# Traces of powers of $J_z$ and the Brillouin function

## 1. Premises and conventions

Angular momentum is measured in units of $\hbar$. Its Cartesian components are $J_1$, $J_2$, $J_3\equiv J_z$, and $J_\pm=J_1\pm iJ_2$.

- **P1.** The components are Hermitian operators on a complex Hilbert space of finite dimension, with $[J_1,J_2]=iJ_3$ and its cyclic permutations.
- **P2.** The space has dimension at least 2 and is irreducible: no proper nonzero subspace is invariant under all three components.
- **P3.** The system has the magnetic moment $\boldsymbol\mu=-g\mu_B\mathbf J$, with constant $g>0$ and Bohr magneton $\mu_B$. Its Hamiltonian is $H=-\boldsymbol\mu\cdot\mathbf B$, with $\mathbf B$ a static, uniform applied field.
- **P4.** The system is in canonical equilibrium at a temperature $T>0$.
- **P5.** A sample contains $n_{\mathrm m}$ such systems per unit volume. They do not interact, and each is subject to the same field $\mathbf B$.

The trace formulas rest on P1 and P2, the thermal averages on P1–P4, and the magnetisation on P1–P5.

Notation: $B_n(t)$ is a Bernoulli polynomial, $b_n$ a Bernoulli number, $\mathcal B_j(y)$ the Brillouin function, and $B$ without an index the magnitude of the field. The power $J_z^0$ is the identity.

## 2. Spectrum of $J_z$

P1 gives $J_\pm^\dagger=J_\mp$ and

$$[J_z,J_\pm]=\pm J_\pm,\qquad [J_+,J_-]=2J_z .$$

The operator $\mathbf J^2=J_1^2+J_2^2+J_z^2$ commutes with each component. Multiplying out the ladder operators,

$$J_\mp J_\pm=\mathbf J^2-J_z(J_z\pm1).\tag{1}$$

1. By the first commutator, $J_\pm$ maps an eigenvector of $J_z$ with eigenvalue $m$ either to zero or to an eigenvector with eigenvalue $m\pm1$.
2. A Hermitian operator in finite dimension has a largest eigenvalue. Call that of $J_z$ $j$, with normalised eigenvector $|j\rangle$. Then $J_+|j\rangle=0$, and (1) gives $\mathbf J^2|j\rangle=j(j+1)|j\rangle$.
3. An eigenspace of $\mathbf J^2$ is invariant under the components. By P2, $\mathbf J^2=j(j+1)$ on the whole space.
4. For a normalised eigenvector $|m\rangle$, (1) then gives
$$\|J_-|m\rangle\|^2=j(j+1)-m(m-1)=(j+m)(j-m+1).$$
5. Repeated lowering of $|j\rangle$ produces the eigenvalues $j,j-1,\dots$ In finite dimension the chain ends, at an $m$ for which this norm vanishes. Since $m\le j$, the last value is $m=-j$. Hence $2j$ is an integer.
6. The span of the chain is invariant under $J_z$ and $J_-$. It is also invariant under $J_+$, because $J_+J_-|m\rangle$ is a multiple of $|m\rangle$ by (1). By P2 it is the whole space.

So $J_z$ has the simple eigenvalues

$$m=-j,\,-j+1,\,\dots,\,j,\qquad j\in\{\tfrac12,1,\tfrac32,\dots\}.\tag{2}$$

Abbreviations used from here on:

$$N=2j+1,\qquad \lambda=j(j+1),\qquad N^2-1=4\lambda .$$

## 3. The generating function

For complex $x$ define $Z(x)=\operatorname{Tr}e^{xJ_z}$. Evaluate the trace in the eigenbasis (2) and expand each exponential:

$$Z(x)=\sum_{m=-j}^{j}e^{mx}=\sum_{n=0}^{\infty}\frac{x^n}{n!}\operatorname{Tr}J_z^n .\tag{3}$$

The sum over $m$ is finite, so $Z$ is an entire function and the two summations may be interchanged. Thus $\operatorname{Tr}J_z^n$ is the $n$th derivative of $Z$ at $x=0$.

To sum (3), multiply by $2\sinh(x/2)=e^{x/2}-e^{-x/2}$. Successive values of $m$ differ by 1, so the sum telescopes:

$$2\sinh\frac x2\;Z(x)=\sum_{m=-j}^{j}\left[e^{(m+1/2)x}-e^{(m-1/2)x}\right]=e^{(j+1/2)x}-e^{-(j+1/2)x}.$$

Therefore, for integer and half-integer $j$ alike,

$$\boxed{\;\operatorname{Tr}e^{xJ_z}=\frac{\sinh[(2j+1)x/2]}{\sinh(x/2)}\;}\tag{4}$$

At the zeros $x=2\pi il$ of the denominator, with $l$ an integer, the right side stands for its limit. By (3) this limit is $(-1)^{2jl}N$.

Consequences:

- $Z(0)=N$, the dimension of the space.
- $Z(-x)=Z(x)$, so the trace of every odd power of $J_z$ vanishes.
- For real $x$ each term of (3) is positive, so $\ln Z$ is real and smooth on the real axis.

## 4. Traces as Bernoulli polynomials

### Definition and reflection formula

The Bernoulli polynomials and numbers are defined by

$$G(x,t)=\frac{x\,e^{tx}}{e^x-1}=\sum_{n=0}^\infty B_n(t)\frac{x^n}{n!},\qquad |x|<2\pi,\qquad b_n=B_n(0).\tag{5}$$

Replace $x$ by $-x$ and $t$ by $1-t$, then multiply numerator and denominator by $-e^x$:

$$G(-x,1-t)=\frac{-x\,e^{(t-1)x}}{e^{-x}-1}=\frac{x\,e^{tx}}{e^x-1}=G(x,t).$$

Comparison of the coefficients of $x^n$ gives

$$B_n(1-t)=(-1)^nB_n(t).\tag{6}$$

### The trace formula

Multiply numerator and denominator of (4) by $2e^{x/2}$:

$$Z(x)=\frac{e^{(j+1)x}-e^{-jx}}{e^x-1},\qquad\text{so}\qquad xZ(x)=G(x,j+1)-G(x,-j).$$

Both sides of the last equation are power series convergent for $|x|<2\pi$. By (3), the coefficient of $x^{n+1}$ on the left is $\operatorname{Tr}J_z^n/n!$. By (5), that on the right is $[B_{n+1}(j+1)-B_{n+1}(-j)]/(n+1)!$. Hence

$$\operatorname{Tr}J_z^n=\frac{B_{n+1}(j+1)-B_{n+1}(-j)}{n+1}.$$

Equation (6) with $t=j+1$ gives $B_{n+1}(-j)=(-1)^{n+1}B_{n+1}(j+1)$. The two terms cancel for odd $n$ and add for even $n$:

$$\boxed{\;\operatorname{Tr}J_z^{2p}=\frac{2\,B_{2p+1}(j+1)}{2p+1},\qquad \operatorname{Tr}J_z^{2p+1}=0\;}\tag{7}$$

for $p=0,1,2,\dots$ One polynomial in $j$ thus serves for both integer and half-integer $j$.

### The lowest cases

Multiply the series of $G(x,0)$ by that of $(e^x-1)/x$. The product is 1, so $b_0=1$ and

$$\sum_{k=0}^{n}\binom{n+1}{k}b_k=0\qquad(n\ge1).$$

Solving in turn gives $b_1=-\tfrac12$, $b_2=\tfrac16$, $b_3=0$, $b_4=-\tfrac1{30}$, $b_5=0$. The factorisation $G(x,t)=e^{tx}G(x,0)$ gives

$$B_n(t)=\sum_{k=0}^n\binom nk b_k\,t^{n-k}.\tag{8}$$

In particular,

$$B_1(t)=t-\tfrac12,$$

$$B_3(t)=t^3-\tfrac32t^2+\tfrac12t=t\,(t-1)\left(t-\tfrac12\right),$$

$$B_5(t)=t^5-\tfrac52t^4+\tfrac53t^3-\tfrac16t=t\,(t-1)\left(t-\tfrac12\right)\left(t^2-t-\tfrac13\right).$$

At $t=j+1$ one has $t(t-1)=\lambda$ and $t-\tfrac12=N/2$. Then (7) reads

$$\operatorname{Tr}J_z^0=N,\qquad \operatorname{Tr}J_z^2=\frac{N\lambda}{3},\qquad \operatorname{Tr}J_z^4=\frac{N\lambda(3\lambda-1)}{15}.\tag{9}$$

The second of these also follows from symmetry. A cyclic relabelling of the components preserves P1 and P2, so all three have the spectrum (2). Hence $3\operatorname{Tr}J_z^2=\operatorname{Tr}\mathbf J^2=N\lambda$.

## 5. The thermal mean of $J_z$

Choose the $z$ axis **opposite** to the field, $\mathbf B=-B\,\hat{\mathbf z}$. By P3 the Hamiltonian is $H=-g\mu_BBJ_z$, and the component of the moment along the field is $+g\mu_BJ_z$. By P4 the density operator is

$$\rho=\frac{e^{-H/k_BT}}{\operatorname{Tr}e^{-H/k_BT}}=\frac{e^{xJ_z}}{Z(x)},\qquad x=\frac{g\mu_BB}{k_BT}.\tag{10}$$

The generating function at real $x$ is therefore the partition function. Negative $x$ describes the reversed field with the axis kept fixed.

Differentiating (3) brings down a factor $m$ in each term, so

$$\langle J_z\rangle=\operatorname{Tr}(\rho J_z)=\frac{Z'(x)}{Z(x)}=\frac{d\ln Z}{dx}.$$

Insert (4) and use $d\ln|\sinh u|/du=\coth u$:

$$\langle J_z\rangle=\frac N2\coth\frac{Nx}{2}-\frac12\coth\frac x2 .\tag{11}$$

Define the **Brillouin function** by

$$\mathcal B_j(y)=\frac{2j+1}{2j}\coth\frac{(2j+1)y}{2j}-\frac1{2j}\coth\frac{y}{2j},\qquad \mathcal B_j(0)=0 .$$

At $y=jx$ its two arguments are $Nx/2$ and $x/2$. Thus (11) becomes

$$\boxed{\;\langle J_z\rangle=j\,\mathcal B_j(jx)\;}\tag{12}$$

By P5 the moments add. The magnetisation along the field is

$$M=n_{\mathrm m}g\mu_B\langle J_z\rangle=M_s\,\mathcal B_j(jx),\qquad M_s=n_{\mathrm m}g\mu_Bj .\tag{13}$$

**Parity.** $Z$ is even, so $\langle J_z\rangle$ and $\mathcal B_j$ are odd.

**Monotonicity.** A second derivative of $\ln Z$ gives the variance:

$$\frac{d\langle J_z\rangle}{dx}=\langle J_z^2\rangle-\langle J_z\rangle^2=\frac1{4\sinh^2(x/2)}-\frac{N^2}{4\sinh^2(Nx/2)} .$$

At least two different eigenvalues have nonzero weight in (10), so the variance is positive. Hence $\mathcal B_j$ is strictly increasing.

**Saturation.** Insert $\coth(u/2)=1+2/(e^u-1)$ in (11):

$$j-\langle J_z\rangle=\frac1{e^x-1}-\frac N{e^{Nx}-1}.$$

The left side is positive because states with $m<j$ have nonzero weight. For $x>0$ the subtracted term is positive too. Therefore

$$0<1-\frac M{M_s}<\frac1{j\,(e^x-1)}\qquad(x>0),\tag{14}$$

and $M\to M_s$ as $x\to\infty$.

**Two levels.** For $j=\tfrac12$, the identity $2\coth2y=\coth y+\tanh y$ gives $\mathcal B_{1/2}(y)=\tanh y$.

## 6. Weak fields and Curie's law

Define the **Langevin function** by $L(u)=\coth u-1/u$, with $L(0)=0$. Write each hyperbolic cotangent in (11) as $L(u)+1/u$. The two terms $1/x$ cancel:

$$\langle J_z\rangle=\frac N2L\!\left(\frac{Nx}2\right)-\frac12L\!\left(\frac x2\right).\tag{15}$$

The partial-fraction expansion of the hyperbolic cotangent, absolutely convergent away from its poles, is

$$L(u)=\sum_{k=1}^\infty\frac{2u}{u^2+k^2\pi^2}.$$

With $a_k=2\pi k/N$, the first term of (15) becomes $\sum_k2x/(x^2+a_k^2)$ and the second becomes $\sum_k2x/(x^2+a_{Nk}^2)$. The subtraction removes every index divisible by $N$:

$$\langle J_z\rangle={\sum_k}'\frac{2x}{x^2+a_k^2}.\tag{16}$$

The prime restricts the sum to positive integers $k$ that are not multiples of $N$. The poles $x=\pm ia_k$ are the zeros of (4).

Since $N\ge2$, the term $k=1$ is present. The Taylor series of $\langle J_z\rangle$ about $x=0$ therefore has the radius of convergence $2\pi/N$. Inside it, expand each term of (16) as a geometric series. The sums that occur are

$${\sum_k}'a_k^{-2r}=\left(\frac N{2\pi}\right)^{2r}\left(1-N^{-2r}\right)\zeta(2r)=\frac{(N^{2r}-1)\,\zeta(2r)}{(2\pi)^{2r}},\qquad r=1,2,\dots$$

With the values $\zeta(2)=\pi^2/6$ and $\zeta(4)=\pi^4/90$ of the Riemann zeta function,

$$\langle J_z\rangle=\frac{N^2-1}{12}\,x-\frac{N^4-1}{720}\,x^3+O(x^5).\tag{17}$$

The traces (9) give the same coefficients. Take the logarithm of the series (3):

$$\ln\frac{Z}{N}=\frac\lambda3\,\frac{x^2}{2}+\left[\frac{\lambda(3\lambda-1)}{15}-3\left(\frac\lambda3\right)^2\right]\frac{x^4}{24}+O(x^6).$$

Here $\lambda/3=(N^2-1)/12$, and the bracket equals $-\lambda(2\lambda+1)/15=-(N^4-1)/120$. Differentiation reproduces (17).

The linear term, $\langle J_z\rangle\simeq\lambda x/3$, defines the Curie line $M_C=M_s(j+1)x/3$. Its slope gives **Curie's law** for the susceptibility, in SI units:

$$\chi\equiv\mu_0\left.\frac{\partial M}{\partial B}\right|_{B=0}=\frac{\mu_0n_{\mathrm m}g^2\mu_B^2\,j(j+1)}{3k_BT}.\tag{18}$$

The departure from this line can be bounded at any field. For real $x\ne0$ and $a>0$,

$$\frac1{a^2}-\frac{x^2}{a^4}<\frac1{x^2+a^2}<\frac1{a^2},$$

where the left inequality is equivalent to $a^4-x^4<a^4$. Apply this to each term of (16). For $x>0$, $\langle J_z\rangle$ lies below the first term of (17) and above the sum of the first two. Dividing by the first term,

$$0<1-\frac{M}{M_C}<\frac{N^2+1}{60}\,x^2\qquad(x>0).\tag{19}$$

## 7. The limit of large $j$

Keep $y=jx$ fixed. By (10), $y$ is the ratio of the energy $g\mu_BjB$ of the saturated moment to $k_BT$. Put $\varepsilon=1/(2j)$, so that $Nx/2=(1+\varepsilon)y$ and $x/2=\varepsilon y$. Equation (15), divided by $j$, becomes

$$\mathcal B_j(y)=(1+\varepsilon)\,L\big((1+\varepsilon)y\big)-\varepsilon\,L(\varepsilon y).\tag{20}$$

$L$ is continuous on the real axis. Letting $\varepsilon\to0$,

$$\boxed{\;\lim_{j\to\infty}\frac{\langle J_z\rangle}{j}=\lim_{j\to\infty}\mathcal B_j(y)=\coth y-\frac1y\qquad(y=jx\ \text{fixed})\;}\tag{21}$$

### Rate of convergence

Let $f(u)=uL(u)=u\coth u-1$. Then

$$f'(u)=\coth u-\frac u{\sinh^2u},\qquad f''(u)=\frac{2f(u)}{\sinh^2u}.$$

For $u>0$, the inequality $\tanh u<u$ gives $f>0$, hence $f''>0$. Near the origin $f=u^2/3+O(u^4)$, so $f(0)=f'(0)=0$. At large $u$, $f'\to1$. Thus $f'$ rises strictly from 0 towards 1.

By (20), $y\,\mathcal B_j(y)=f(y+\varepsilon y)-f(\varepsilon y)$. Subtract $yL(y)=f(y)$ and write the differences as an integral:

$$\mathcal B_j(y)-L(y)=\frac1y\int_0^{\varepsilon y}\left[f'(y+u)-f'(u)\right]du .$$

For $y>0$ the integrand lies strictly between 0 and 1. Therefore

$$0<\mathcal B_j(y)-L(y)<\frac1{2j}\qquad(y>0).\tag{22}$$

Both functions are odd, so the convergence in (21) is uniform on the whole real axis. As $\varepsilon\to0$ the mean of the integrand over its interval tends to $f'(y)$, which gives the leading correction:

$$\lim_{j\to\infty}2j\left[\mathcal B_j(y)-L(y)\right]=\coth y-\frac y{\sinh^2y}.$$

### The limit as an average over directions

By (8), $B_{2p+1}(j+1)$ is a polynomial in $j$ with leading term $j^{2p+1}$. Hence (7) gives

$$\lim_{j\to\infty}\frac1N\operatorname{Tr}\left(\frac{J_z}{j}\right)^{2p}=\frac1{2p+1}=\frac12\int_{-1}^1w^{2p}\,dw .$$

These are the moments of $w=\cos\theta$ for a unit vector distributed uniformly over the sphere, with $\theta$ the polar angle. Giving that vector the Boltzmann weight $e^{yw}$ yields

$$\frac12\int_{-1}^1e^{yw}\,dw=\frac{\sinh y}{y},\qquad \langle w\rangle=\frac{d}{dy}\ln\frac{\sinh y}{y}=L(y).$$

So (21) is the mean alignment of a classical moment of fixed length $g\mu_Bj$.

## 8. Illustration: Mn²⁺ in dilute CdMnTe

Model $\mathrm{Cd}_{1-c}\mathrm{Mn}_c\mathrm{Te}$ as a set of independent Mn²⁺ moments obeying P1–P5. The assumed parameters are $j$ = 2.5, $g$ = 2, and a density of cation sites $n_{\mathrm{cat}}$ = 1.5 × 10²² cm⁻³. All results below are those of this model. Take the Mn fraction $c$ = 0.01 and the temperature $T$ = 2 K.

**Traces.** Here $N=6$. Equation (9) gives $\operatorname{Tr}J_z^2$ = 17.5 and $\operatorname{Tr}J_z^4$ = 88.375. These equal the direct sums of $m^2$ and $m^4$ over $m=\pm\tfrac12,\pm\tfrac32,\pm\tfrac52$.

**Scales.**

- The density of moments is $n_{\mathrm m}=c\,n_{\mathrm{cat}}$ = 1.50 × 10²⁰ cm⁻³.
- The saturation magnetisation (13) is $M_s$ = 6960 A/m.
- The field at which $x=1$ is $k_BT/(g\mu_B)$ = 1.49 T.
- The susceptibility (18) is $\chi$ = 0.00685.

**Magnetisation curve.** Equations (11) and (13) give

$$\frac M{M_s}=\mathcal B_{5/2}\!\left(\frac{5x}2\right)=\frac65\coth3x-\frac15\coth\frac x2 .$$

The table lists this with the Curie line $M_C/M_s=7x/6$ and the Langevin function at the same $y=5x/2$.

| $B$ (T) | $x$ | $M$ (A/m) | $M/M_s$ | $M_C/M_s$ | $L(y)$ |
|---|---|---|---|---|---|
| 0.1 | 0.0672 | 544 | 0.0781 | 0.0784 | 0.0559 |
| 0.5 | 0.336 | 2550 | 0.3670 | 0.3918 | 0.2676 |
| 1 | 0.672 | 4350 | 0.6257 | 0.7837 | 0.4766 |
| 2 | 1.34 | 5980 | 0.8595 | 1.5673 | 0.7047 |
| 5 | 3.36 | 6860 | 0.9856 | 3.9183 | 0.8809 |

**Weak field.** By (19), the relative shortfall of $M$ from the Curie line stays below 0.01 for fields up to 0.190 T. In the first row the shortfall is 0.002772, against the bound 0.002782. The series (17) converges for fields below 1.56 T, so the last two rows lie outside its range and require the closed form.

**Strong field.** Solving $M=M_s/2$ gives $B$ = 0.727 T. At 5 T the fraction of $M_s$ still missing is 0.0144, within the bound (14).

**Finite $j$.** In every row $M/M_s$ exceeds $L(y)$. The largest difference among the rows is 0.155, below the bound $1/(2j)=1/5$ of (22). At 1 T, classical moments with the same $M_s$ would give 3310 A/m, whereas the six levels of the model ion give 4350 A/m.

The reduced magnetisation $M/M_s$ of the model is plotted against the field for $j$ = 2.5, $g$ = 2 and $T$ = 2 K, together with the Langevin function at the same $y$ and the Curie line, cut off where it reaches $M_s$. The Brillouin curve follows the Curie line in weak fields, then falls below it and saturates. The classical curve lies lower at every $B>0$ and approaches saturation much more slowly, with a deficit close to $1/y$ in strong fields instead of the exponentially small one of (14).

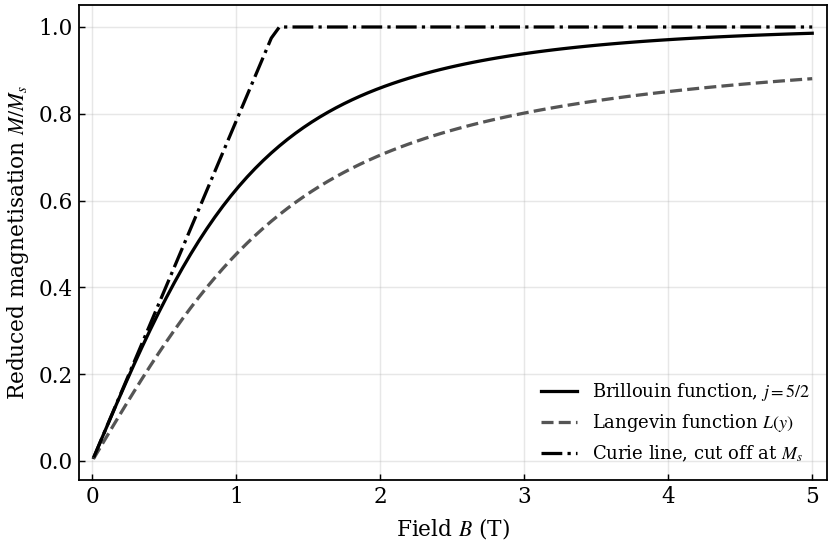

